# One long-wave limit that depends on direction, and one that doesn't

Four panels share a vertical scale from 0 to 3.2. They show how strongly dipole components are correlated in a model simple cubic lattice of polarizable, permanent dipoles with Gaussian fluctuations. Each $C$ sums one component's correlations over all sites, weighted by a wave of wave vector $\mathbf k$. Independent dipoles of moment $\mu_d$ would give 1.

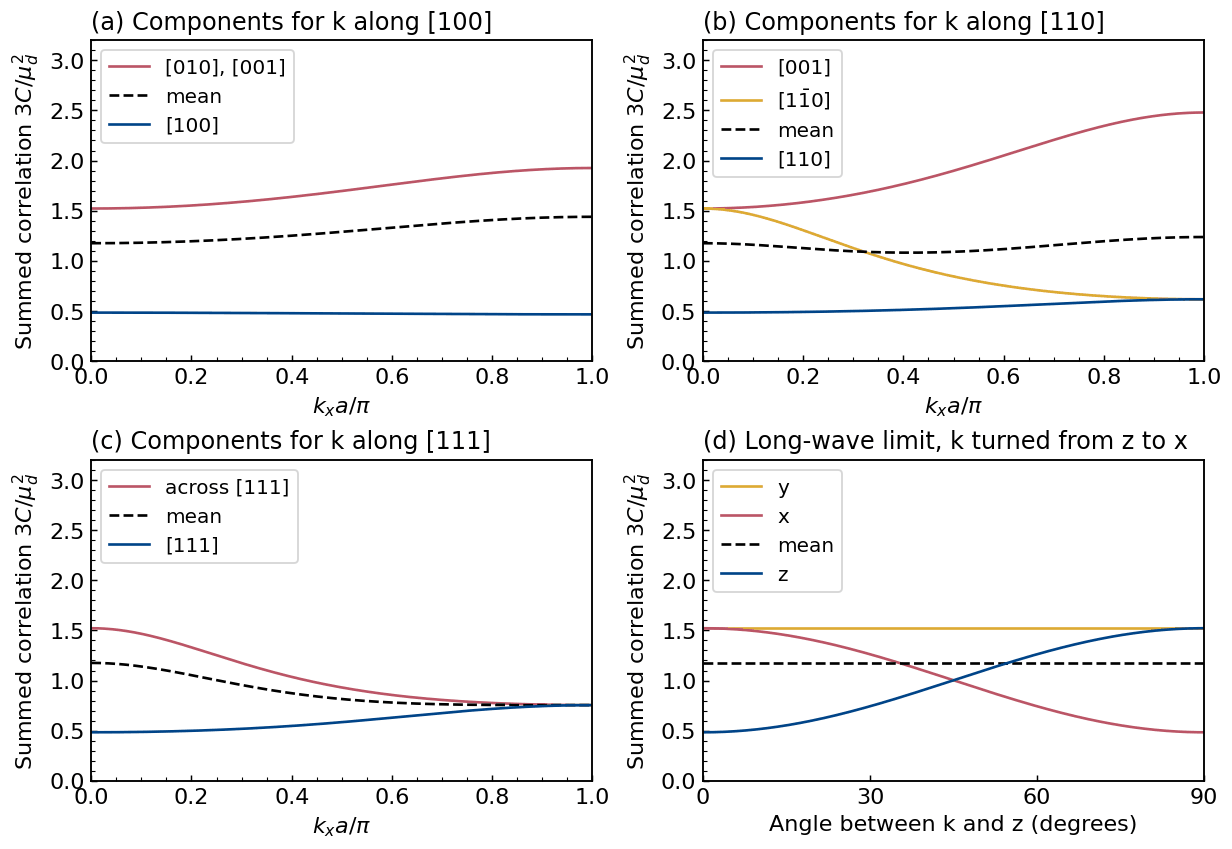

In (a), (b) and (c), $\mathbf k$ grows from zero along [100], [110] and [111]. All three panels start alike: two components across $\mathbf k$ together near 1.52, the component along $\mathbf k$ (blue) near 0.48, and their dashed mean between. Then they part ways.

- **(a)** The salmon curve rises gently; blue stays almost flat.
- **(b)** Salmon climbs to about 2.5, while yellow falls to meet blue at the right edge. The mean dips slightly, then recovers.
- **(c)** Salmon falls, blue rises, and all curves merge at the right edge.

Panel (d) stays in the long-wave limit and turns $\mathbf k$ from $z$ to $x$. Yellow ($y$) is level at the top. Salmon ($x$) falls as blue ($z$) rises, crossing it halfway through the turn. The dashed mean is level.

**What it means.** A long wave polarized along $\mathbf k$ creates bound charge, whose field opposes the polarization. A wave polarized across $\mathbf k$ creates none. The opposing field reduces the correlation by the factor $\varepsilon_\infty/\varepsilon$, the electronic permittivity over the full one. With $\varepsilon_\infty=1.80$, the starting heights give

$$\varepsilon\approx1.80\times\frac{1.52}{0.48}=5.7 .$$

So a single component has no unique limit at $\mathbf k=0$: the direction of approach matters. In real space, this is the dipolar tail, falling as $1/r^3$.

In (d), whatever $x$ loses, $z$ gains. The mean therefore keeps one value, the orientational correlation factor $g$. Read the dashed line's height: it lies above 1, so the other dipoles point, on balance, along the central one.